# The classical O(n) chain, from one bond to a spin-5/2 antiferromagnet

## Problem 1: one bond

**Lecturer:** Put a unit vector $\mathbf s_i$ with $n$ components on each site of an open chain, with energy
$$H=-\mathcal J\sum_i \mathbf s_i\cdot\mathbf s_{i+1},\qquad K=\frac{\mathcal J}{kT}.$$
Positive $K$ is ferromagnetic. Fix $\mathbf s'$ and let its neighbour $\mathbf s$ fluctuate with weight $e^{K\mathbf s\cdot\mathbf s'}$. Find the mean of $\mathbf s$.

### Solution

**Student:** The mean of a vector has $n$ components. That looks like $n$ integrals.

**Lecturer:** Symmetry leaves one. The weight is unchanged by every rotation or reflection that keeps $\mathbf s'$ fixed, so the mean lies along $\mathbf s'$:
$$\langle\mathbf s\rangle_{\mathbf s'}=u\,\mathbf s',\qquad u=\langle\cos\theta\rangle=\frac{z'(K)}{z(K)}.$$
Here $z(K)$ is the average of $e^{K\cos\theta}$ over the unit sphere, where the angle has density proportional to $\sin^{n-2}\theta$ for $n\ge2$. For $n=1$, average over $\cos\theta=\pm1$.

**Student:** And the integral for general $n$?

**Lecturer:** Expand the exponential. Odd powers average to zero, and the beta integral gives the even ones:
$$\overline{\cos^{2m}\theta}=\frac{\Gamma(m+\frac12)\,\Gamma(\frac n2)}{\Gamma(\frac12)\,\Gamma(m+\frac n2)}.$$
At $n=1$ this equals 1, as it must. With $(2m)!=4^m m!\,\Gamma(m+\frac12)/\Gamma(\frac12)$,
$$z=\Gamma\!\left(\tfrac n2\right)\sum_{m=0}^\infty\frac{(K/2)^{2m}}{m!\,\Gamma(m+\frac n2)}=\Gamma\!\left(\tfrac n2\right)\left(\tfrac2K\right)^{n/2-1}I_{n/2-1}(K)$$
for $K>0$. Differentiating the series term by term turns $I_{n/2-1}$ into $I_{n/2}$ and leaves the prefactor alone. Hence
$$\boxed{u(K)=\frac{I_{n/2}(K)}{I_{n/2-1}(K)}}$$
This is $\tanh K$ for $n=1$, $I_1(K)/I_0(K)$ for $n=2$ and $\coth K-1/K$ for $n=3$.

**Student:** My chain is antiferromagnetic. Do I put a negative number into a Bessel function of half-integer order?

**Lecturer:** You don't need to. The series for $z$ is even in $K$, so $u$ is odd: $u(-K)=-u(K)$. Evaluate at $|K|$ and attach the sign.

## Problem 2: many bonds

**Lecturer:** Show that $\langle\mathbf s_0\cdot\mathbf s_r\rangle=u^r$ for $r\ge0$.

### Solution

**Student:** I object already. Spin $r$ has a neighbour on its far side too, and Problem 1 ignored it.

**Lecturer:** Integrate from the free end. The last spin contributes $z(K)$, whatever the direction of its neighbour. Remove it, and the next spin contributes the same constant. Everything beyond site $r$ thus cancels against the partition function, and so does everything before site 0. Now average over $\mathbf s_r$ with $\mathbf s_{r-1}$ fixed:
$$\langle\mathbf s_0\cdot\mathbf s_r\rangle=u\,\langle\mathbf s_0\cdot\mathbf s_{r-1}\rangle=\dots=u^r\langle\mathbf s_0\cdot\mathbf s_0\rangle=u^r.$$
The chain length has dropped out, so the result carries over to the infinite chain.

**Student:** With $u<0$ the correlation alternates in sign. What is the correlation length then?

**Lecturer:** Take it from the envelope. Setting $|u|^r=e^{-r/\xi}$ gives $\xi=-1/\ln|u|$, in lattice spacings.

## Problem 3: response to a field

**Lecturer:** Each spin carries a moment $\mu\,\mathbf s_i$, and a uniform field adds $-\mu\mathbf B\cdot\sum_i\mathbf s_i$ to the energy. Find the zero-field susceptibility per spin, $\chi=\partial(\mu\langle s^a\rangle)/\partial B^a$, for an infinite chain at $T>0$.

### Solution

**Student:** We solved the chain without a field. Surely we must start again with one?

**Lecturer:** The first derivative at $B=0$ needs zero-field correlations alone. The mean spin vanishes there by symmetry, and each of the $n$ components carries $1/n$ of the scalar product:
$$\chi=\frac{\mu^2}{kT}\sum_{r=-\infty}^{\infty}\langle s_0^a s_r^a\rangle=\frac{\mu^2}{nkT}\left(1+2\sum_{r=1}^\infty u^r\right).$$
At finite $K$ the angle has a spread, so $|u|<1$ and the series converges:
$$\boxed{\chi=\chi_{\rm Curie}\,\frac{1+u}{1-u},\qquad \chi_{\rm Curie}=\frac{\mu^2}{nkT}}$$

**Student:** For my antiferromagnet that factor is below 1. Where does the growing order show up?

**Lecturer:** In a field that alternates from site to site. It multiplies the term at distance $r$ by $(-1)^r$, which replaces $u$ by $-u$:
$$\chi_{\rm st}=\chi_{\rm Curie}\,\frac{1-u}{1+u}.$$
For $u<0$ this factor exceeds 1, and it diverges as $u\to-1$.

## Problem 4: low temperature

**Lecturer:** For $n>1$, find the leading behaviour of $\xi$ and of the heat capacity per spin $C$ as $T\to0$.

### Solution

**Lecturer:** The series for $z$ satisfies $z''+(n-1)z'/K=z$. Insert $z'=uz$:
$$u'=1-u^2-\frac{n-1}{K}\,u.$$
Take $K>0$ first. Hankel's large-argument expansion of the Bessel functions gives $u=1+c_1/K+c_2/K^2+\dots$ The equation then gives $u'$ an expansion in powers of $1/K$ as well, so the series for $u$ may be differentiated term by term. Thus $u'$ starts at order $1/K^2$. The terms of order $1/K$ on the right must cancel, $-2c_1-(n-1)=0$, so
$$u\simeq1-\frac{n-1}{2K},\qquad \boxed{\xi\simeq\frac{2|K|}{n-1}}$$
The modulus covers both signs, because $u$ is odd.

**Student:** Put $n=1$ and you get infinity. So the formula is broken.

**Lecturer:** That is why the problem says $n>1$. At $n=1$ the coefficient $n-1$ vanishes and an exponential takes over: $\ln\tanh|K|\simeq-2e^{-2|K|}$, so $\xi\simeq\frac12e^{2|K|}$.

**Student:** And the heat capacity?

**Lecturer:** The energy per bond is $-\mathcal J u$, and a long chain has one bond per spin. With $dK/dT=-K/T$,
$$C=-\mathcal J\,u'\,\frac{dK}{dT}=kK^2u'(K)\;\longrightarrow\;-c_1k=\boxed{\frac{n-1}{2}\,k}$$

**Student:** A heat capacity that stays finite at $T=0$? Then the entropy, the integral of $C/T$, runs to minus infinity.

**Lecturer:** It does, as $\frac{n-1}{2}k\ln T$. A quantum spin with finitely many states has an entropy of at least zero. So classical vectors cannot represent quantum spins all the way down to $T=0$. Keep that in mind for the last problem.

## Problem 5: a spin-5/2 antiferromagnetic chain

**Lecturer:** Take a model chain of quantum spins $S=5/2$ with
$$H=-2J\sum_i\mathbf S_i\cdot\mathbf S_{i+1},$$
where $J/k$ has the assumed value −6.5 K. Treat the spins as classical three-component vectors. Find $\xi$, the susceptibility factors and $C$ at 40 K and 10 K.

### Solution

**Student:** I set the vector length to $5/2$.

**Lecturer:** Use $\mathbf S_i\to\sqrt{S(S+1)}\,\mathbf s_i$. This keeps $\mathbf S_i^2=S(S+1)$. With $\mu=g\mu_B\sqrt{S(S+1)}$ it also reproduces the Curie law of a free quantum spin. Your choice would multiply $K$ by $S/(S+1)=5/7$. Comparing the two Hamiltonians,
$$K=\frac{2J\,S(S+1)}{kT}.$$
The factor 2 comes from the way $J$ is defined here. Now $n=3$, so $u=\coth K-1/K$, and $C=kK^2u'$ becomes $C/k=1-K^2/\sinh^2K$.

| Quantity | 40 K | 10 K |
|---|---|---|
| $K$ | −2.84 | −11.4 |
| $u$ | −0.655 | −0.912 |
| $\xi$ (lattice spacings) | 2.36 | 10.9 |
| $\chi/\chi_{\rm Curie}$ | 0.208 | 0.0460 |
| $\chi_{\rm st}/\chi_{\rm Curie}$ | 4.80 | 21.8 |
| $C/k$ | 0.890 | 1.00 |

**Student:** Could I have skipped the logarithm and used $\xi\simeq|K|$?

**Lecturer:** That overestimates the model's $\xi$ by 20.3 % at 40 K and by 4.67 % at 10 K. The error shrinks on cooling, as the expansion in $1/K$ requires.

**Student:** One more complaint. On cooling, $\chi_{\rm Curie}$ diverges while its factor goes to zero. Which wins?

**Lecturer:** Neither. At large $|K|$ we have $1+u\simeq1/|K|$ and $1-u\simeq2$, so the factor tends to $1/(2|K|)$. Then
$$\chi\to\frac{g^2\mu_B^2S(S+1)}{3kT}\cdot\frac{kT}{4|J|S(S+1)}=\frac{g^2\mu_B^2}{12|J|}\equiv\chi_0.$$
Both the temperature and the spin length cancel. At finite temperature $\chi/\chi_0=2|K|(1+u)/(1-u)$, which is 1.18 at 40 K and 1.05 at 10 K.

The cancellation between the growing $\chi_{\rm Curie}$ and its shrinking factor becomes exact only as $T\to0$, as the plot of $\chi/\chi_0$ against temperature shows for $S=5/2$ and $J/k$ fixed at −6.5 K. On cooling, the susceptibility first rises to a broad maximum above $\chi_0$, then falls towards $\chi_0$ from above.

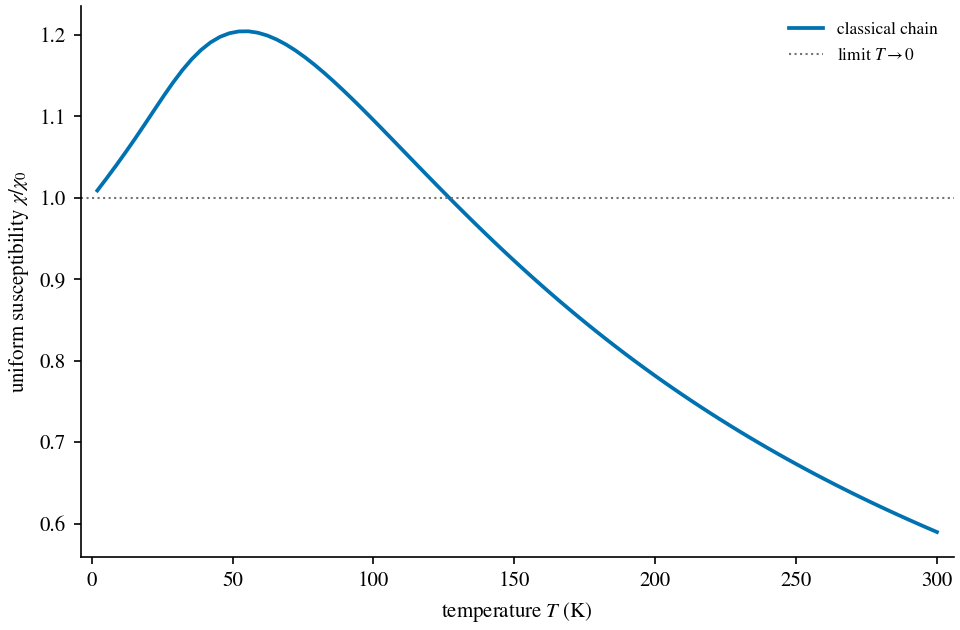

**Student:** But you just told me the classical chain fails at $T=0$.

**Lecturer:** So $\chi_0$ is the limit of the classical model, and the table holds under the same premises: classical vectors, isotropic nearest-neighbour coupling, an infinite chain and zero field. Within them, cooling from 40 K to 10 K lengthens the antiferromagnetic correlations by a factor of 4.60, while the uniform susceptibility falls towards a finite value.